Dear colleague,

A PbTiO$_3$ film that ends in a PbO plane on one face and in a TiO$_2$ plane on the other has two inequivalent surfaces. In the model of this letter they act on the polarisation like a built-in field proportional to $1/d$, where $d$ is the film thickness. This field replaces the divergence of the susceptibility at the transition by a finite peak, whose height grows as $d^{2/3}$ and whose width shrinks as $d^{-2/3}$. Six problems, each followed by its solution, lead from the surface energy to numbers for your films.

\section*{Premises and conventions}

All equations are in SI units. The $z$ axis is normal to the film and runs from the PbO face at $z=0$ to the TiO$_2$ face at $z=d$. The polarisation points along $z$, has the component $P$, and is uniform through the thickness. Both electrodes are ideal conductors of the same metal, and the film holds no free charge. An applied voltage $V$ then produces the field $E=V/d$ in the film, counted positive along $+z$.

The bulk energy density is $\tfrac12\alpha P^2+\tfrac14\beta P^4$, with $\alpha=a(T-T_0)$. The constants $a>0$, $\beta>0$ and $T_0$ do not depend on $d$. The film is in equilibrium, that is, in the state of lowest energy. The susceptibility $\chi$ is the differential one at zero applied voltage,
\begin{equation}
\varepsilon_0\chi=\left.\frac{\partial P}{\partial E}\right|_{E=0},
\label{eq:chidef}
\end{equation}
and the relative permittivity is $1+\chi$.

\section*{Problem 1: From two surfaces to one bias}

Let $P_n$ be the component of the polarisation along the outward normal of a face. The energy per area of face $i$ is $\gamma_i-u_iP_n$, with constants $\gamma_i$ and $u_i$ set by the termination. Find the equation of state of the film, and show what happens when both faces have the same termination.

\textbf{Solution.} The outward normal is $-z$ at the PbO face and $+z$ at the TiO$_2$ face, so $P_n=-P$ at the first and $P_n=+P$ at the second. The parts of the surface energy that are linear in $P$ add up to
\begin{equation}
u_{\mathrm{PbO}}P-u_{\mathrm{TiO_2}}P=-UP,\qquad U=u_{\mathrm{TiO_2}}-u_{\mathrm{PbO}}.
\label{eq:U}
\end{equation}
An energy per area divided by a polarisation is a voltage, so $U$ is measured in volts. At fixed applied voltage the energy per area to be minimised is, up to a constant,
\begin{equation}
G(P)=d\left(\tfrac12\alpha P^2+\tfrac14\beta P^4\right)-(V+U)P .
\label{eq:G}
\end{equation}
Setting $\partial G/\partial P=0$ and dividing by $d$ gives
\begin{equation}
\alpha P+\beta P^3=E+E_{\mathrm{bi}},\qquad E_{\mathrm{bi}}=\frac{U}{d}.
\label{eq:state}
\end{equation}
The surface term enters as a field, and the factor $1/d$ arises because a surface energy is shared by a volume. With equal terminations the two constants $u_i$ coincide, $U$ vanishes, and the bias is gone.

From here on $U>0$, so that the bias points towards the TiO$_2$ face. For $U<0$ the same results hold with the $z$ axis reversed and $U$ replaced by $|U|$.

\section*{Problem 2: The susceptibility on the stable branch}

For $V=0$, find the sign of the equilibrium polarisation, show that it is unique at each temperature, and express $\chi$ through $P$ without $\alpha$.

\textbf{Solution.} At $V=0$ the terms of $G$ that are even in $P$ cancel in the difference
\begin{equation}
G(-P)-G(P)=2UP ,
\label{eq:sign}
\end{equation}
which is positive for $P>0$. Every negative polarisation therefore has a higher energy than its positive mirror image. The point $P=0$ is no minimum either, because the slope of $G$ there is $-U$. Since $\beta>0$ makes $G$ grow without bound at large $P$, the lowest state exists and has $P>0$.

For $P>0$ the equation of state can be solved for $\alpha$:
\begin{equation}
\alpha=\frac{E_{\mathrm{bi}}}{P}-\beta P^2 .
\label{eq:alpha}
\end{equation}
The right-hand side falls strictly from $+\infty$ to $-\infty$ as $P$ grows from $0$ to $\infty$. Each $\alpha$ thus belongs to one positive $P$, and this $P$ changes smoothly with temperature. The bias has removed the phase transition from the equilibrium state.

Differentiating \eqref{eq:state} with respect to $E$ gives $(\alpha+3\beta P^2)\,\partial P/\partial E=1$. With \eqref{eq:alpha} this becomes
\begin{equation}
\frac{1}{\varepsilon_0\chi}=\alpha+3\beta P^2=\frac{E_{\mathrm{bi}}}{P}+2\beta P^2 .
\label{eq:chiP}
\end{equation}
Both terms on the right are positive, so $\chi$ is finite at every temperature.

\section*{Problem 3: Position and height of the peak}

Find the value of $\alpha$ at which $\chi$ is largest, and the largest value itself.

\textbf{Solution.} Because $\alpha$ and $P$ determine each other, the search over temperature may be carried out as a search over $P>0$. The derivative of \eqref{eq:chiP} with respect to $P$ is $-E_{\mathrm{bi}}/P^2+4\beta P$. It vanishes at
\begin{equation}
P_m=\left(\frac{E_{\mathrm{bi}}}{4\beta}\right)^{1/3}.
\label{eq:Pm}
\end{equation}
The second derivative, $2E_{\mathrm{bi}}/P^3+4\beta$, is positive for all $P>0$. The inverse susceptibility therefore has one minimum, and $\chi$ has one maximum. Inserting $E_{\mathrm{bi}}=4\beta P_m^3$ into \eqref{eq:alpha} and \eqref{eq:chiP} gives
\begin{equation}
\alpha_m=3\beta P_m^2,\qquad \frac{1}{\varepsilon_0\chi_{\max}}=6\beta P_m^2 .
\label{eq:peak}
\end{equation}
Since $\alpha_m>0$, the peak lies above $T_0$, at
\begin{equation}
T_m=T_0+\frac{3\beta P_m^2}{a}.
\label{eq:Tm}
\end{equation}

The two parts of \eqref{eq:peak} combine into a relation free of $\beta$ and $U$:
\begin{equation}
a(T_m-T_0)\,\varepsilon_0\chi_{\max}=\tfrac12 .
\label{eq:half}
\end{equation}
A film without bias has $P=0$ for $T>T_0$ and obeys the Curie--Weiss law $1/(\varepsilon_0\chi)=a(T-T_0)$. At the temperature $T_m$ the biased film thus has half the susceptibility of the unbiased one.

\section*{Problem 4: Shape and width of the peak}

Show that all peaks have the same shape in reduced variables, and find the full width at half maximum.

\textbf{Solution.} Write $P=pP_m$ and use $E_{\mathrm{bi}}=4\beta P_m^3$ once more. Equations \eqref{eq:alpha} and \eqref{eq:chiP} become
\begin{equation}
\frac{\alpha}{\beta P_m^2}=\frac4p-p^2,\qquad
\frac{\chi_{\max}}{\chi}=\frac16\left(\frac4p+2p^2\right).
\label{eq:scaled}
\end{equation}
The parameter $p$ runs through all positive numbers and no material constant is left on the right. The ratio $\chi/\chi_{\max}$ is therefore one fixed function of $\alpha/(\beta P_m^2)$. Any width read at a fixed fraction of the height is proportional to $\beta P_m^2$.

At half height $\chi_{\max}/\chi=2$, which leads to
\begin{equation}
p^3-6p+2=0 .
\label{eq:cubic}
\end{equation}
The left-hand side is $2$ at $p=0$, $-3$ at $p=1$ and $11$ at $p=3$. One root $p_-$ lies between 0 and 1, and another root $p_+$ lies between 1 and 3. The three roots sum to zero, so the third is negative and drops out. The values are $p_-=$ 0.3399 and $p_+=$ 2.262.

At these roots $4/p=12-2p^2$, hence $\alpha/(\beta P_m^2)=12-3p^2$. The smaller root marks the hot side of the peak and the larger root the cold side. The full width in temperature is
\begin{equation}
\Delta T=\frac{w\,\beta P_m^2}{a},\qquad w=3\left(p_+^2-p_-^2\right),
\label{eq:width}
\end{equation}
with $w=$ 15.00. Measured from $T_m$, the hot side extends over $(9-3p_-^2)\beta P_m^2/a$ and the cold side over $(3p_+^2-9)\beta P_m^2/a$. The two coefficients are 8.65 and 6.35, so the peak is skewed towards high temperature.

The reduced curve also fixes the susceptibility at $T_0$. There $\alpha=0$, so $p^3=4$ and
\begin{equation}
\frac{\chi(T_0)}{\chi_{\max}}=\frac{6}{3\cdot4^{2/3}}=2^{-1/3},
\label{eq:T0}
\end{equation}
which is 0.794.

\section*{Problem 5: How the peak changes with thickness}

Insert $E_{\mathrm{bi}}=U/d$ and find how the height, shift, width and capacitance depend on $d$ when $U$ does not. Then state when a work-function difference or a strain gradient gives the same laws.

\textbf{Solution.} Equation \eqref{eq:Pm} gives $P_m^2=[U/(4\beta d)]^{2/3}$. Equations \eqref{eq:peak}, \eqref{eq:Tm} and \eqref{eq:width} then yield
\begin{equation}
\chi_{\max}=\frac{1}{6\varepsilon_0\beta}\left(\frac{4\beta d}{U}\right)^{2/3}\propto d^{\,2/3},
\label{eq:chid}
\end{equation}
\begin{equation}
T_m-T_0=\frac{3\beta}{a}\left(\frac{U}{4\beta d}\right)^{2/3},\qquad
\Delta T=\frac{w}{3}\,(T_m-T_0)\propto d^{-2/3}.
\label{eq:Td}
\end{equation}
The product of height and width,
\begin{equation}
\chi_{\max}\,\Delta T=\frac{w}{6\varepsilon_0a},
\label{eq:product}
\end{equation}
contains neither $d$ nor $U$ nor $\beta$. A thinner film has a lower and broader peak with the same product.

Your bridge measures the capacitance per area, $C/A=\varepsilon_0(1+\chi)/d$. Its polarisation part, $\varepsilon_0\chi/d$, has a peak value proportional to $d^{-1/3}$. The peak capacitance thus falls with thickness while the peak susceptibility rises.

Two other sources of bias obey the same algebra under stated conditions.
\begin{itemize}
\item \emph{Work functions.} If the electrodes are different metals and the film holds no free charge, their contact potential difference drops across the film. It adds to $V$ in \eqref{eq:G}, and so contributes to $U$ a part independent of $d$.
\item \emph{Flexoelectric coupling.} Let the energy density contain $-f\,(\partial\epsilon/\partial z)P$, with a constant $f$ in volts and a strain $\epsilon(z)$. Integration over the thickness gives $-f\,\Delta\epsilon\,P$, where $\Delta\epsilon$ is the strain difference between the two faces. The contribution to $U$ is $f\Delta\epsilon$, and it is independent of $d$ if $\Delta\epsilon$ is.
\end{itemize}

\section*{Problem 6: PbTiO$_3$ between a PbO and a TiO$_2$ face}

Your films have the $c$ axis along the normal and consist of alternating PbO and TiO$_2$ planes. Find the peak for films of 20, 40 and 160 unit cells. Then determine $U$ from a made-up reading $\chi_{\max}=$ 1200 on the thinnest film.

\textbf{Solution.} A film that starts with PbO and ends with TiO$_2$ contains equally many planes of both kinds. Its thickness is taken as $d=Nc$ with an integer $N$. The lattice constant is $c=$ 4.152 \AA{} (compiled value at 300 K, Wikipedia), and the model keeps this value at all temperatures. One further plane makes both faces alike and sets $U=0$ by Problem 1. Such a film serves as the reference without bias: its susceptibility diverges at $T_0$.

The remaining parameters are assumed, so the results belong to the model and not to the measured material:
\begin{itemize}
\item $T_0=$ 700 K (assumed);
\item $a=$ 8 × 10⁵ V\,m\,C$^{-1}$\,K$^{-1}$ (assumed);
\item $\beta=$ 10⁹ V\,m$^5$\,C$^{-3}$ (assumed);
\item $U=$ 0.1 V (assumed).
\end{itemize}
Equations \eqref{eq:state}, \eqref{eq:Pm}, \eqref{eq:chid} and \eqref{eq:Td} give the following table.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$N$ & $d$ & $E_{\mathrm{bi}}$ & $P_m$ & $T_m-T_0$ & $\Delta T$ & $\chi_{\max}$\\
 & (nm) & (mV/nm) & (C/m$^2$) & (K) & (K) & \\
\hline
20 & 8.30 & 12.0 & 0.144 & 78.2 & 391.0 & 903\\
40 & 16.6 & 6.02 & 0.115 & 49.3 & 246.3 & 1433\\
160 & 66.4 & 1.51 & 0.0722 & 19.5 & 97.7 & 3611\\
\hline
\end{tabular}
\end{center}

From the first row to the last the thickness grows by a factor of 8. The peak becomes $8^{2/3}=4$ times higher and 4 times narrower, and its distance from $T_0$ shrinks by the same factor. The thinnest film has its maximum at 778 K, with a capacitance per area of 0.964 F/m$^2$.

The peak of the susceptibility moves down towards $T_0$ as the film becomes thicker. The curves show $\chi$ at zero applied voltage against temperature for $N=$ 20, 40 and 160, with $U=$ 0.1 V and the values of $T_0$, $a$ and $\beta$ listed above held fixed.

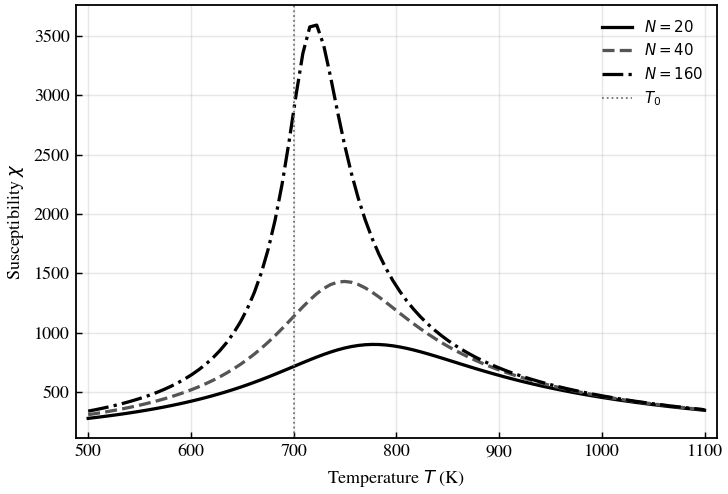

For the reading, solve \eqref{eq:peak} for $P_m$ and insert the result into $U=4\beta P_m^3d$:
\begin{equation}
U=\frac{4\beta d}{\left(6\varepsilon_0\beta\chi_{\max}\right)^{3/2}} .
\label{eq:inverse}
\end{equation}
With $\chi_{\max}=$ 1200 and $d=$ 8.30 nm this gives $U=$ 0.0653 V. Equation \eqref{eq:half} predicts that the same peak lies 58.8 K above $T_0$.

You can test the model on one pair of films. Take $T_0$ and $a$ from the Curie--Weiss line of the film with equal faces, and $T_m$ and $\chi_{\max}$ from the film with unequal faces. Under the premises above, \eqref{eq:half} must then hold whatever the values of $U$ and $\beta$. Once it does, \eqref{eq:inverse} turns the peak height into the surface voltage $U$, provided $\beta$ is known.

With best regards